\section*{Oxidative removal under regular and random pad contacts}

\subsection*{Problem}

A site on a metal surface oxidises in a polishing slurry, and the asperities of the pad strip the oxide from it at discrete times. Adopt the following premises.

\begin{itemize}
\item[P1.] Contacts are sparse, in the sense that each is treated as instantaneous. Each removes the whole film and returns the site to the same bare state.
\item[P2.] At time $t$ after a contact the anodic current density $i(t)$ is positive, non-increasing and integrable at $t=0$. The charge per area $Q(t)=\int_0^t i(t')\,dt'$ is therefore increasing and concave, with $Q(0)=0$.
\item[P3.] All of this charge oxidises metal, with $z$ electrons per atom of volume $\Omega$, and all metal that leaves the site leaves as stripped film.
\item[P4.] The intervals $\tau_1,\tau_2,\dots$ between successive contacts are independent and identically distributed, with density $p(t)$ and finite mean $\bar t$. For periodic contacts every interval equals $\bar t$. For Poisson contacts the numbers of contacts in disjoint spans of time are independent, a span $t$ is empty with probability $e^{-t/\bar t}$, and $p(t)=e^{-t/\bar t}/\bar t$.
\end{itemize}

Angle brackets denote expectation values; for a discrete distribution, integrals over $p$ are read as sums. With $j$ the long-time mean current density and $e$ the elementary charge, P3 gives the removal rate
\begin{equation}
R=\frac{\Omega}{ze}\,j. \tag{1}
\end{equation}
Periodic contacts strip the charge $Q(\bar t)$ once in each time $\bar t$. Any other contact sequence of the same mean interval is compared with them through the ratio $G$:
\begin{equation}
j_{\mathrm{per}}=\frac{Q(\bar t)}{\bar t},\qquad G=\frac{j}{j_{\mathrm{per}}}=\frac{R}{R_{\mathrm{per}}}. \tag{2}
\end{equation}
Where a definite transient is needed, take the power law with $A>0$ and $0\le m<1$:
\begin{equation}
i(t)=At^{-m},\qquad Q(t)=\frac{A\,t^{1-m}}{1-m}=Q(\bar t)\left(\frac{t}{\bar t}\right)^{1-m}. \tag{3}
\end{equation}
The gamma function $\Gamma(y)=\int_0^\infty u^{y-1}e^{-u}\,du$ obeys $\Gamma(y+1)=y\Gamma(y)$ and is strictly convex for $y>0$. Since $\Gamma(1)=\Gamma(2)=1$, it lies below 1 for $1<y<2$ and above 1 for $y>2$.

The attempt in Section 1 at finding $G$ for Poisson contacts is wrong. (a) Show that its result cannot hold. (b) Find the faulty line. (c) Derive the correct $G$, and find the contact sequence that maximises removal at fixed $\bar t$. (d) Give the size of the error for a model tantalum layer with an assumed exponent $m=0.9$, first for the power law and then for a transient whose initial current is finite.

\subsection*{1. The wrong attempt}

\textbf{The reasoning in this section contains a false step, and its conclusion is wrong.}

\emph{Step 1.} Look at the site at an instant chosen at random, long after polishing has begun. Let $a$ be the time since the last contact and $b$ the time until the next. Each exceeds $t$ when a span of length $t$ is empty, so each is exponentially distributed with mean $\bar t$. They refer to disjoint spans and are independent. The interval in progress has length $L=a+b$, with density
\begin{equation}
p_L(t)=\int_0^t\frac{e^{-a/\bar t}}{\bar t}\,\frac{e^{-(t-a)/\bar t}}{\bar t}\,da=\frac{t}{\bar t^{\,2}}\,e^{-t/\bar t}. \tag{W1}
\end{equation}

\emph{Step 2.} The instant was chosen without preference, so the interval around it is a typical interval between contacts. The mean charge stripped by one contact is then
\begin{equation}
\langle Q(\tau)\rangle=\langle Q(L)\rangle. \tag{W2}
\end{equation}

\emph{Step 3.} Insert the power law (3) and substitute $u=t/\bar t$:
\begin{equation}
\langle Q(L)\rangle=Q(\bar t)\int_0^\infty u^{2-m}e^{-u}\,du=\Gamma(3-m)\,Q(\bar t). \tag{W3}
\end{equation}

\emph{Step 4.} Contacts arrive at the rate $1/\bar t$. Multiplying this rate by the charge per contact gives
\begin{equation}
j_{\mathrm w}=\frac{\langle Q(L)\rangle}{\bar t},\qquad G_{\mathrm w}=\Gamma(3-m)\qquad\textbf{(wrong)}. \tag{W4}
\end{equation}
For $m=0.9$ this is $G_{\mathrm w}=1.046$. The attempt concludes, wrongly, that random contacts remove 4.6\,\% more metal than regular ones.

\subsection*{2. Part (a): the symptom}

\emph{A constant current is doubled.} Put $m=0$. The current density is then $A$ at every instant, whether or not a contact has just occurred. Its time average is $A$ for every contact sequence, so $G$ must be 1. The attempt gives $G_{\mathrm w}=\Gamma(3)=2$: a mean current twice as large as the largest current that flows. This one test refutes (W4).

\emph{The intervals overfill the time.} The same defect shows without any chemistry. From (W1),
\begin{equation}
\langle L\rangle=\int_0^\infty\frac{t^2}{\bar t^{\,2}}\,e^{-t/\bar t}\,dt=2\bar t. \tag{4}
\end{equation}
Step 4 places $T/\bar t$ intervals in a long time $T$, and Step 2 gives them the mean length $2\bar t$. Laid end to end they would last $2T$.

\emph{The trend has the wrong direction.} Take two neighbouring intervals $\tau_1<\tau_2$ and move the contact between them until both have the length $\mu=(\tau_1+\tau_2)/2$. The charge changes by
\begin{equation}
2Q(\mu)-Q(\tau_1)-Q(\tau_2)=\int_{\tau_1}^{\mu}i\,dt-\int_{\mu}^{\tau_2}i\,dt\ge0, \tag{5}
\end{equation}
because the two ranges are equally long and the current in the earlier one is at least as large. Evening out a pair of intervals cannot lower the removal, whereas $\Gamma(3-m)>1$ would reward unevenness for every $m$ in the allowed range.

\subsection*{3. Part (b): the faulty line}

The faulty line is (W2). Equations (W1) and (W3) are correct statements about the interval that contains a random instant, and the contact rate in Step 4 is correct as well. The slip is to take that interval for the typical interval between contacts. The distribution of $\tau$ gives one vote to each interval. The distribution of $L$ gives one vote to each instant, and a long interval contains more instants than a short one.

In a long record of $N$ intervals, $Np(t)\,dt$ have lengths between $t$ and $t+dt$. They occupy the time $Nt\,p(t)\,dt$ out of the total $N\bar t$. A uniformly chosen instant falls into one of them with a probability equal to this fraction, so
\begin{equation}
p_L(t)=\frac{t\,p(t)}{\bar t},\qquad \langle f(L)\rangle=\frac{\langle\tau f(\tau)\rangle}{\bar t} \tag{6}
\end{equation}
for any function $f$ whose mean exists. With the exponential density, (6) reproduces (W1). For periodic contacts $L=\tau=\bar t$, so a check on the periodic case does not reveal the slip.

Put $f=Q$ in (6) and use $\langle\tau-\bar t\rangle=0$. The two sides of (W2) then differ by
\begin{equation}
\langle Q(L)\rangle-\langle Q(\tau)\rangle=\frac{\big\langle(\tau-\bar t)\,[Q(\tau)-Q(\bar t)]\big\rangle}{\bar t}\ge0. \tag{7}
\end{equation}
The two factors inside the average have the same sign because $Q$ increases. The attempt therefore overestimates the removal whenever the intervals have any spread.

For the power law, (6) turns the attempt's recipe $j_{\mathrm w}=\langle Q(L)\rangle/\bar t$ into
\begin{equation}
G_{\mathrm w}=\big\langle(\tau/\bar t)^{2-m}\big\rangle\ge1. \tag{8}
\end{equation}
The inequality is Jensen's, applied to the convex function $u^{2-m}$ with $\langle u\rangle=1$. The extra factor $\tau$ has changed the concave function $u^{1-m}$ into a convex one, and so makes regular contacts appear to be the worst choice among all interval distributions.

\emph{A repair that is also wrong.} Dividing by $\langle L\rangle=2\bar t$ instead of $\bar t$ removes the doubling at $m=0$. For Poisson contacts it gives
\begin{equation}
G_{\mathrm h}=\frac{\langle Q(L)\rangle}{\langle L\rangle\,j_{\mathrm{per}}}=\frac{\Gamma(3-m)}{2}\qquad\textbf{(wrong)}. \tag{W5}
\end{equation}
This half repair fails at the other end of the range. Let $m\to1$ with $Q(\bar t)$ held fixed. By (3), $Q(t)\to Q(\bar t)$ for every $t>0$, so each contact strips the same charge. Equal contact rates must then give $G\to1$, but $G_{\mathrm h}\to1/2$. Equation (W5) still treats $L$ as the interval between contacts, and thereby describes a pad that touches the site half as often.

\subsection*{4. Part (c): the mended derivation}

\emph{Tangent bound.} Let $D(t)$ be the distance by which $Q$ lies below its tangent at $\bar t$:
\begin{equation}
D(t)=Q(\bar t)+i(\bar t)(t-\bar t)-Q(t)=\int_{\bar t}^{t}\big[i(\bar t)-i(t')\big]\,dt'\ge0. \tag{9}
\end{equation}
For $t>\bar t$ the integrand is non-negative by P2. For $t<\bar t$ it is non-positive and the limits are reversed. Thus $Q$ is bounded above by a linear function, and $\langle Q(\tau)\rangle$ is finite because $\bar t$ is.

\emph{Count each interval once.} Start the clock at a contact, and let $N$ intervals be complete at time $T$. By P1 the contact that ends interval $n$ strips the charge $Q(\tau_n)$. The elapsed time lies between the sums of the first $N$ and the first $N+1$ intervals, and the charge passed lies between the corresponding sums of $Q(\tau_n)$. Divide both by $N$. By P4 and the strong law of large numbers, the time per interval tends to $\bar t$ and the charge per interval to $\langle Q(\tau)\rangle$, with probability one. Hence
\begin{equation}
j=\frac{\langle Q(\tau)\rangle}{\langle\tau\rangle}=\frac{1}{\bar t}\int_0^\infty Q(t)\,p(t)\,dt. \tag{10}
\end{equation}

\emph{The maximum.} Average (9) over $p$. The linear term drops out, leaving $\langle D(\tau)\rangle=Q(\bar t)-\langle Q(\tau)\rangle$. With (10),
\begin{equation}
\boxed{\;j=\frac{Q(\bar t)}{\bar t}-\frac{\langle D(\tau)\rangle}{\bar t}\le\frac{Q(\bar t)}{\bar t}=j_{\mathrm{per}}\;} \tag{11}
\end{equation}
Under P1--P4, regular contacts maximise oxidative removal at fixed mean interval. If $i$ decreases strictly, then $D(t)>0$ for every $t\ne\bar t$, and equality requires $\tau=\bar t$ with probability one. If $i$ is constant, $D$ vanishes and all sequences tie, as Section 2 demanded.

The bound also holds for a finite record. For any $N$ intervals of total length $N\bar t$, summing (9) gives $\sum_n Q(\tau_n)\le NQ(\bar t)$. This form makes no use of the independence of the intervals.

\emph{Poisson contacts.} For the power law, (10) reads $G=\langle(\tau/\bar t)^{1-m}\rangle$. The exponential density gives
\begin{equation}
\boxed{\;G=\int_0^\infty u^{1-m}e^{-u}\,du=\Gamma(2-m)\;} \tag{12}
\end{equation}
and the removal rate is
\begin{equation}
R=\frac{\Omega}{ze}\,\frac{A\,\bar t^{\,-m}}{1-m}\,\Gamma(2-m). \tag{13}
\end{equation}
For $0<m<1$ the argument $2-m$ lies between 1 and 2, so $G<1$, in agreement with (11). Both end tests are met: $G=\Gamma(2)=1$ at $m=0$, and $G\to\Gamma(1)=1$ as $m\to1$.

\emph{The random instant, used correctly.} Sampling by instants is valid when the quantity sampled is a current. The mean current within an interval of length $L$ is $Q(L)/L$. In (6) its denominator cancels the weight $\tau$:
\begin{equation}
\left\langle\frac{Q(L)}{L}\right\rangle=\frac{\langle Q(\tau)\rangle}{\bar t}=j. \tag{14}
\end{equation}
The attempt could therefore have kept (W1), provided that it divided by $L$ inside the average.

A second route averages the instantaneous current $i(a)$ over the time $a$ since the last contact. For Poisson contacts Step 1 showed that $a$ is exponential with mean $\bar t$, so
\begin{equation}
j=\int_0^\infty Aa^{-m}\,\frac{e^{-a/\bar t}}{\bar t}\,da=A\,\bar t^{\,-m}\,\Gamma(1-m). \tag{15}
\end{equation}
Since $\Gamma(1-m)=\Gamma(2-m)/(1-m)$, this agrees with (13).

\emph{Partly regular contacts.} Let the intervals follow the gamma density of shape $k>0$,
\begin{equation}
p(t)=\frac{(k/\bar t)^k\,t^{k-1}e^{-kt/\bar t}}{\Gamma(k)}, \tag{16}
\end{equation}
which has mean $\bar t$ and variance $\bar t^{\,2}/k$, and is the Poisson case at $k=1$. Substituting $u=kt/\bar t$ gives the moments $\langle(\tau/\bar t)^r\rangle=\Gamma(k+r)/[k^r\Gamma(k)]$ for $r>0$. The correct ratio takes $r=1-m$, and the wrong ratio (8) takes $r=2-m$:
\begin{equation}
G(k)=\frac{\Gamma(k+1-m)}{k^{1-m}\,\Gamma(k)},\qquad G_{\mathrm w}(k)=\left(1+\frac{1-m}{k}\right)G(k). \tag{17}
\end{equation}
In this family the relative error of the attempt is $1-m$ times the relative variance $1/k$ of the intervals.

\subsection*{5. Part (d): the size of the error}

For Poisson contacts, $\Gamma(3-m)=(2-m)\Gamma(2-m)$ gives the relative errors of the attempt and of the half repair:
\begin{equation}
\frac{G_{\mathrm w}}{G}-1=1-m,\qquad \frac{G_{\mathrm h}}{G}-1=-\frac m2. \tag{18}
\end{equation}
Neither depends on $A$, $\bar t$, $z$ or $\Omega$. 

The model tantalum layer has the following assumed parameters: $m=0.9$, $z=5$, $\Omega=0.018$\,nm$^3$, a mean interval $\bar t=100$\,ms, and a current density $i_1=50$\,mA/cm$^2$ at $t_1=1$\,ms, which fixes $A=i_1t_1^m$. All the numbers below belong to this model. Equation (3) gives
\begin{equation}
Q(\bar t)=\frac{i_1t_1}{1-m}\left(\frac{\bar t}{t_1}\right)^{1-m}=0.792\ \mathrm{mC/cm^2}, \tag{19}
\end{equation}
so each periodic contact removes a metal thickness $\Omega Q(\bar t)/(ze)=0.178$\,nm. The table lists the mean current density and the depth removed in a polishing time of 60\,s.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & Ratio to periodic & $j$ (mA/cm$^2$) & Depth (nm)\\
\hline
Periodic, (2) & 1 & 7.92 & 106.8\\
Poisson, correct, (12) & 0.951 & 7.54 & 101.6\\
Poisson, wrong, (W4) & 1.046 & 8.29 & 111.8\\
Poisson, wrong, (W5) & 0.523 & 4.15 & 55.9\\
\hline
\end{tabular}
\end{center}

The attempt overestimates the Poisson removal by 10\,\%, or 10.2\,nm in this polishing time. The half repair underestimates it by 45\,\%. Although the attempt doubles the mean interval, its error is much less than a factor of two, because $Q$ grows as the small power $1-m$ of the interval.

That error nevertheless exceeds the effect being sought. Random contacts remove 4.9\,\% less than regular ones, and the attempt reports 4.6\,\% more. The error $G_{\mathrm w}-G$ is 1.96 times the true deficit $1-G$, and it reverses the ranking of the two pads.

Only the correct curve meets the periodic value 1 at both ends of the range when the three Poisson ratios (12), (W4) and (W5) are plotted against the power-law exponent $m$. The attempt starts from 2 at $m=0$ and stays above the bound (11) for every $m<1$, while the half repair starts correctly from 1 but falls to $1/2$ as $m\to1$. At the marked value $m=0.9$ of the tantalum model, the attempt and the correct result lie almost equally far from 1, on opposite sides.

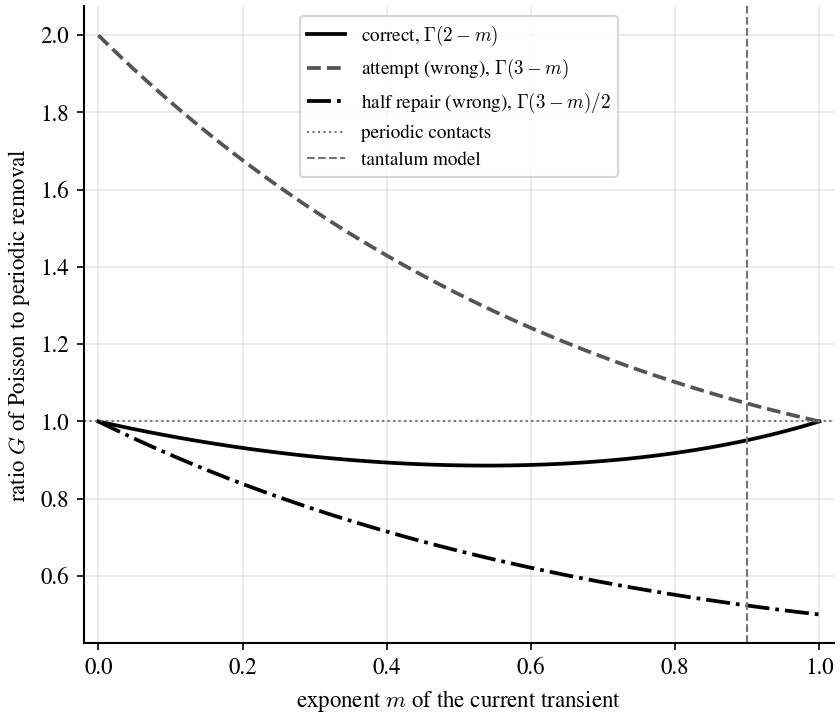

By (13), $R$ is proportional to $\bar t^{\,-m}$. To match the periodic removal, Poisson contacts need the shorter mean interval $\bar t\,\Gamma(2-m)^{1/m}=94.6$\,ms. The attempt would prescribe the longer interval $\bar t\,\Gamma(3-m)^{1/m}=105.2$\,ms.

For partly regular contacts, (17) gives the following values. Both the true deficit and the error shrink as the intervals become more even, and the wrong ratio stays above 1.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $G(k)$ & $G_{\mathrm w}(k)$, wrong & Error (\%)\\
\hline
1 & 0.951 & 1.046 & 10.0\\
2 & 0.976 & 1.025 & 5.0\\
4 & 0.988 & 1.013 & 2.5\\
\hline
\end{tabular}
\end{center}

\emph{Finite initial current.} Under the power law, half of $Q(\bar t)$ has passed by the time $2^{-1/(1-m)}\,\bar t=0.0977$\,ms, so the early transient carries much weight. Replace it by $i=A(t+t_0)^{-m}$ with an assumed $t_0=0.01$\,ms. This current is finite at $t=0$ and satisfies P2, so (10) and (11) still hold. With $s=1-m$, $x=t_0/\bar t$ and $u=t/\bar t$,
\begin{equation}
Q(t)=\frac{A\,\bar t^{\,s}}{s}\,\big[(u+x)^s-x^s\big]. \tag{20}
\end{equation}
Average this with the correct weight $e^{-u}$ and with the attempt's weight $ue^{-u}$. Shifting the variable to $v=u+x$ and writing $\Gamma(y,x)=\int_x^\infty v^{y-1}e^{-v}\,dv$ gives
\begin{equation}
G=\frac{e^x\,\Gamma(1+s,x)-x^s}{(1+x)^s-x^s}=0.919, \tag{21}
\end{equation}
\begin{equation}
G_{\mathrm w}=\frac{e^x\big[\Gamma(2+s,x)-x\,\Gamma(1+s,x)\big]-x^s}{(1+x)^s-x^s}=1.077\qquad\textbf{(wrong)}. \tag{22}
\end{equation}
For this transient the true deficit of Poisson contacts grows to 8.1\,\% and the overestimate made by the attempt grows to 17.2\,\%. The attempt again places random contacts above the periodic value, which (11) shows to be the maximum.